# Static correlation error of restricted hybrids: from H₂ to a model Cr₂ bond

## Conventions and premises

We use atomic units: lengths in bohr and energies in hartree (1 Ha = 27.21 eV). Generalised Kohn–Sham theory assigns an energy to one Slater determinant. For a global hybrid with Fock fraction $0\le a\le1$,

$$E_a=T+V+U+aE_x^{\rm F}+(1-a)\sum_\sigma x[n_\sigma]+E_c. \tag{1}$$

Here $T$ is the kinetic energy and $V$ the electron–nucleus plus nucleus–nucleus energy. The Hartree and Fock energies are

$$U=\frac12\iint\frac{n(\mathbf r)\,n(\mathbf r')}{|\mathbf r-\mathbf r'|},\qquad E_x^{\rm F}=-\frac12\sum_\sigma\iint\frac{\gamma_\sigma(\mathbf r,\mathbf r')^2}{|\mathbf r-\mathbf r'|}.$$

The density matrix $\gamma_\sigma$ sums $\phi(\mathbf r)\phi(\mathbf r')$ over the occupied real orbitals of spin $\sigma$. Its diagonal is $n_\sigma$, and $n=n_\uparrow+n_\downarrow$.

The exchange functional $x$ and the correlation functional $E_c$ are independent of $a$. They are semilocal: they integrate functions of the local spin densities and their gradients, and so add over separated atoms. All numbers use local exchange,

$$x[n_\sigma]=-C\int n_\sigma^{4/3},\qquad C=\frac32\left(\frac{3}{4\pi}\right)^{1/3}.$$

The results hold under three premises:

1. Molecular orbitals are built from frozen atomic orbitals on two centres a distance $R$ apart.
2. The bond is stretched. Products of orbitals on different centres, and one-electron matrix elements between them, are set to zero. Charge distributions on different centres interact as point charges.
3. The neutral molecule is restricted: both spins occupy the same spatial orbitals.

The error $\Delta$ is the molecule's energy minus that of its separate, spin-polarised fragments, all evaluated with Eq. (1).

## Problem 1. One hydrogen atom

For the 1s density $\rho=e^{-2r}/\pi$, find the self-repulsion $J=\iint\rho(\mathbf r)\rho(\mathbf r')/|\mathbf r-\mathbf r'|$, the local exchange energy and the hybrid energy.

**Solution.** Gauss's law gives the potential $v=[1-(1+r)e^{-2r}]/r$, so

$$J=\int_0^\infty4\pi r^2\rho\,v\,dr=\frac58.$$

For a fraction $f$ of an electron in one spin,

$$x[f\rho]=-f^{4/3}X,\qquad X=C\int\rho^{4/3}=\frac{27}{64}\,C\pi^{-1/3},$$

so $X$ = 0.268 Ha. Let $h$ be the atom's one-electron energy, and $e(f,g)$ the correlation energy of the spin densities $f\rho$ and $g\rho$. With $U=J/2$ and $E_x^{\rm F}=-J/2$,

$$E_{\rm H}=h+(1-a)\left(\frac J2+x[\rho]\right)+e(1,0). \tag{2}$$

## Problem 2. The Fock error of stretched H₂

Put two electrons of opposite spin in $\phi=(A+B)/\sqrt2$, where $A$ and $B$ are the 1s orbitals. Find the error for $a=1$ and $E_c=0$, and explain its origin.

**Solution.** The density is $A^2+B^2$. Each electron is attracted by the other nucleus and the nuclei repel, so $T+V=2h-2/R+1/R$. With $U=J+1/R$, these terms add to $2h+J$, as in two separate atoms. The error therefore lies in the exchange energy.

One doubly occupied orbital has $E_x^{\rm F}=-U/2=-J/2-1/(2R)$, whereas two atoms have $-J$. The difference is

$$F=\frac J2-\frac1{2R}=\frac5{16}-\frac1{2R}. \tag{3}$$

To see its origin, expand the spatial wavefunction:

$$\phi(1)\phi(2)=\tfrac12\left[A(1)B(2)+B(1)A(2)\right]+\tfrac12\left[A(1)A(2)+B(1)B(2)\right].$$

The first bracket is covalent, with one electron per atom and energy $2h$. The second is ionic, with energy $2h+J-1/R$. For $R>1/J$ the covalent singlet is the lower state, so the correct value is $\Delta=0$. The restricted determinant gives the ionic state a weight of one half and pays $(J-1/R)/2=F$. The error of describing the covalent singlet by this single determinant is the **static correlation error**.

## Problem 3. The hybrid error of H₂

Find the error $\Delta_0$ for any $a$, and decide when it grows with $a$.

**Solution.** In the molecule each atom carries $\rho/2$ in each spin. A separate atom carries $\rho$ in one spin. Semilocal exchange and correlation thus contribute

$$D=4x[\rho/2]-2x[\rho],\qquad c_0=2e(\tfrac12,\tfrac12)-2e(1,0).$$

Weighting the terms as in Eq. (1) gives

$$\boxed{\Delta_0=a\left[\frac5{16}-\frac1{2R}\right]+(1-a)D+c_0} \tag{4}$$

The slope with respect to $a$ is $S=F-D$. For local exchange, $D=2(1-2^{-1/3})X$, which is 0.111 Ha. The slope is then positive for $R>1/(J-2D)$, that is, beyond 2.48 bohr. In that range, more Fock exchange raises the error.

## Problem 4. The hybrid error of H₂⁺

Put one electron in $\phi$ and find its error $\Delta_+$ relative to an atom and a proton.

**Solution.** Now $T+V=h-1/R+1/R=h$. One electron has no electron–electron repulsion, so the correct energy is $h$ and the correct $\Delta$ is again zero.

The density $(A^2+B^2)/2$ gives $U=J/4+1/(4R)$ and $E_x^{\rm F}=-U$. Hence

$$E_a=h+(1-a)\left(\frac J4+\frac1{4R}+2x[\rho/2]\right)+2e(\tfrac12,0).$$

Subtract Eq. (2) and define $c_+=2e(\tfrac12,0)-e(1,0)$:

$$\Delta_+=(1-a)\left(-\frac J4+\frac1{4R}+\frac D2\right)+c_+=-\frac{1-a}{2}\,S+c_+. \tag{5}$$

For $S>0$ and $a<1$ the first term is negative and favours an electron shared between the atoms. This term, the **delocalisation error** of the exchange part, shrinks in magnitude as $a$ rises and vanishes at $a=1$.

## Problem 5. Can one value of $a$ remove both errors?

Eliminate $a$ between Eqs. (4) and (5). Then evaluate both errors at $R$ = 10 bohr with $E_c=0$.

**Solution.** Since $\Delta_0=D+aS+c_0$ and $D+S=F$,

$$\boxed{\Delta_0-2\Delta_+=\frac5{16}-\frac1{2R}+c_0-2c_+} \tag{6}$$

Both $a$ and the semilocal exchange functional have dropped out. The two errors can vanish together only if correlation supplies $c_0-2c_+=-F$. But $c_0$ and $c_+$ are independent of $R$, while $F$ rises strictly with $R$. The condition can therefore be met at no more than one distance, and **no $a$ removes both errors over a range of bond lengths**.

With $E_c=0$ and $R>1/J$, the triangle inequality gives $F\le|\Delta_0|+2|\Delta_+|$. The larger error magnitude is then at least $F/3$, which is 2.38 eV at the given distance. Local exchange gives:

| $a$ | $\Delta_0$ (eV) | $\Delta_+$ (eV) |
|---|---|---|
| 0 | 3.01 | -2.07 |
| 1/4 | 4.04 | -1.55 |
| 1/2 | 5.08 | -1.03 |
| 1 | 7.14 | 0 |

In every row, $\Delta_0-2\Delta_+$ is 7.14 eV before rounding.

The lines for $\Delta_0$ and $2\Delta_+$ against $a$ run parallel, with the common slope $S$ = 4.13 eV for local exchange at $R$ = 10 bohr and $E_c=0$. Raising $a$ lifts both without closing the gap $F$ between them, so when the H₂⁺ error reaches zero at $a=1$, the H₂ error has grown to the full 7.14 eV.

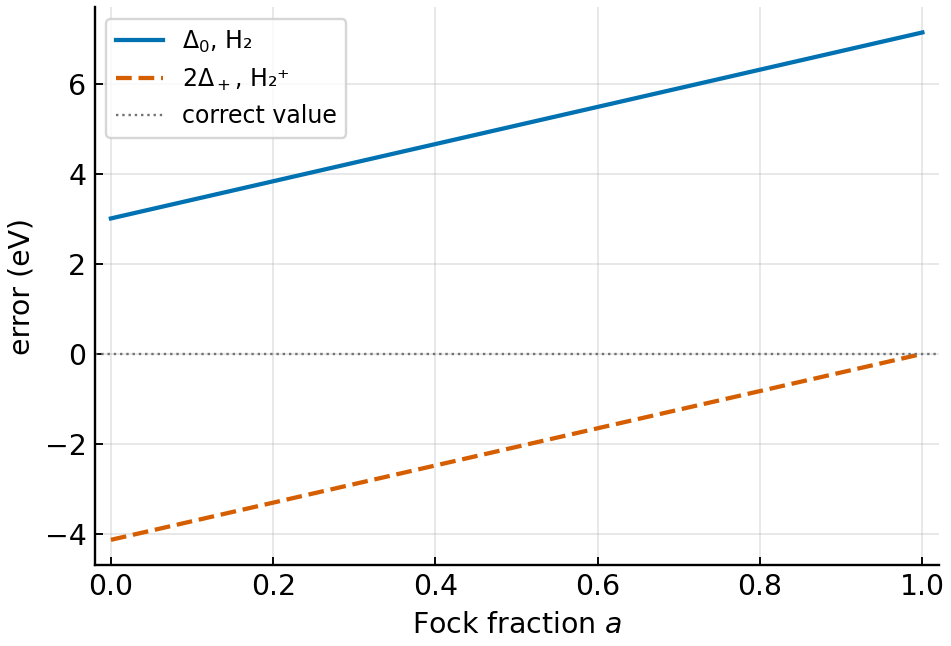

## Problem 6. Six electron pairs: a model of Cr₂

Assume that each atom has six parallel-spin electrons in one 4s and five 3d orbitals, a closed 3p shell, and a point charge $+12$. The orbitals are real spherical harmonics times $u_l(r)/r$, with normalised $u_l\propto r^\nu e^{-\zeta_l r}$. Take $\nu=4$ for s and $\nu=3$ for p and d.

The assumed exponents, in inverse bohr, are $\zeta_s$ = 1, $\zeta_p$ = 4 and $\zeta_d$ = 2.5. Set $E_c=0$. The results that follow belong to this model.

Find the error when the six bonding orbitals $(A_i+B_i)/\sqrt2$ are doubly occupied.

**Solution.** Under the premises, two neutral spherical atoms do not interact. Their spins can couple to a singlet at no cost, so the correct $\Delta$ is zero. As in Problem 2, $T+V+U$ cancels between molecule and atoms. Fock exchange with the closed 3p shell also cancels, because each valence orbital still holds one electron in total.

For the valence orbitals of one atom, define

$$G=\sum_{i,j=1}^{6}\iint\frac{A_i(\mathbf r)A_j(\mathbf r)\,A_i(\mathbf r')A_j(\mathbf r')}{|\mathbf r-\mathbf r'|}.$$

Two separate atoms have valence Fock energy $-G$. In the molecule, each block of $\gamma_\sigma$ carries a factor $1/2$. The on-site blocks of both spins give $-G/2$. The intersite blocks give $-6/(2R)$, since $A_iA_j$ has charge $\delta_{ij}$. Equation (3) becomes

$$F_6=\frac G2-\frac3R.$$

To evaluate $G$, expand $1/|\mathbf r-\mathbf r'|$ in Legendre polynomials $P_k$ and use the addition theorem for spherical harmonics. Each ordered pair of shells $l,l'$ contributes $\sum_k w^k_{ll'}I^k_{ll'}$, with

$$w^k_{ll'}=\frac{(2l+1)(2l'+1)}2\int_{-1}^1P_lP_{l'}P_k\,dt,$$

$$I^k_{ll'}=\iint u_l(r)u_{l'}(r)\,u_l(r')u_{l'}(r')\,\frac{r_<^k}{r_>^{k+1}}\,dr\,dr'.$$

Here $r_<$ and $r_>$ are the smaller and larger radius. The sum is

$$G=I^0_{ss}+2I^2_{sd}+5I^0_{dd}+\tfrac{10}7\left(I^2_{dd}+I^4_{dd}\right),$$

and radial integration gives $G$ = 4.26 Ha.

For local exchange, write the valence density as $n_v=(u_s^2+5u_d^2)/(4\pi r^2)$ and the 3p density per spin as $n_p=3u_p^2/(4\pi r^2)$. Sharing $n_v$ equally between the spins on both atoms costs

$$D_6=2\left(2x[n_p+n_v/2]-x[n_p+n_v]-x[n_p]\right),$$

which is 0.625 Ha. The static correlation error is

$$\Delta_0^{\rm Cr}=aF_6+(1-a)D_6. \tag{7}$$

## Problem 7. Choosing $a$ for the stretched Cr₂ bond

Take the model cation Cr₂⁺ with all 11 valence spins parallel and a hole in $(A_s-B_s)/\sqrt2$. Find its error relative to an atom and an ion lacking the 4s electron. Compare it with Eq. (7) at $R$ = 20 bohr.

**Solution.** A hole localised on one atom reproduces the energy of the fragments, so we compare the shared hole with the localised one.

At $a=1$, Koopmans' theorem for frozen orbitals gives the removal energy as minus the expectation value of the Fock operator of the neutral, all-parallel pair. This operator has equal values on $A_s$ and $B_s$ and no element between them. Both holes cost the same, and the error is zero.

At $a=0$, the terms linear in the hole density again agree. The quadratic Hartree term changes by $-I^0_{ss}/4+1/(4R)$, as in Problem 4. With $\rho_s=u_s^2/(4\pi r^2)$, local exchange changes by

$$Y=2x[n_p+n_v-\rho_s/2]-x[n_p+n_v]-x[n_p+n_v-\rho_s].$$

Since Eq. (1) is linear in $a$,

$$\Delta_+^{\rm Cr}=-(1-a)Q,\qquad Q=\frac{I^0_{ss}}4-\frac1{4R}-Y.$$

Integration gives $I^0_{ss}$ = 0.201 Ha and $Y$ = 0.0146 Ha, so $Q$ = 0.0231 Ha. At this distance $F_6$ = 1.98 Ha.

| $a$ | $\Delta_0^{\rm Cr}$ (eV) | $\Delta_+^{\rm Cr}$ (eV) |
|---|---|---|
| 0 | 17.0 | -0.63 |
| 1/4 | 26.2 | -0.47 |
| 1/2 | 35.5 | -0.31 |
| 1 | 53.9 | 0 |

A bond energy measured from the stretched restricted determinant exceeds one measured from the separate atoms by $\Delta_0^{\rm Cr}$, because the energy of the bonded molecule is common to both differences.

Raising $a$ from 0 to 1/4 removes 0.16 eV of the cation's error and adds 9.2 eV to that of the neutral molecule. Because $F_6>D_6>0$, the static correlation error of the model Cr₂ bond is positive for every $a$ from 0 to 1. Because $Q>0$, the cation's error vanishes only at $a=1$, where the neutral molecule's error is largest.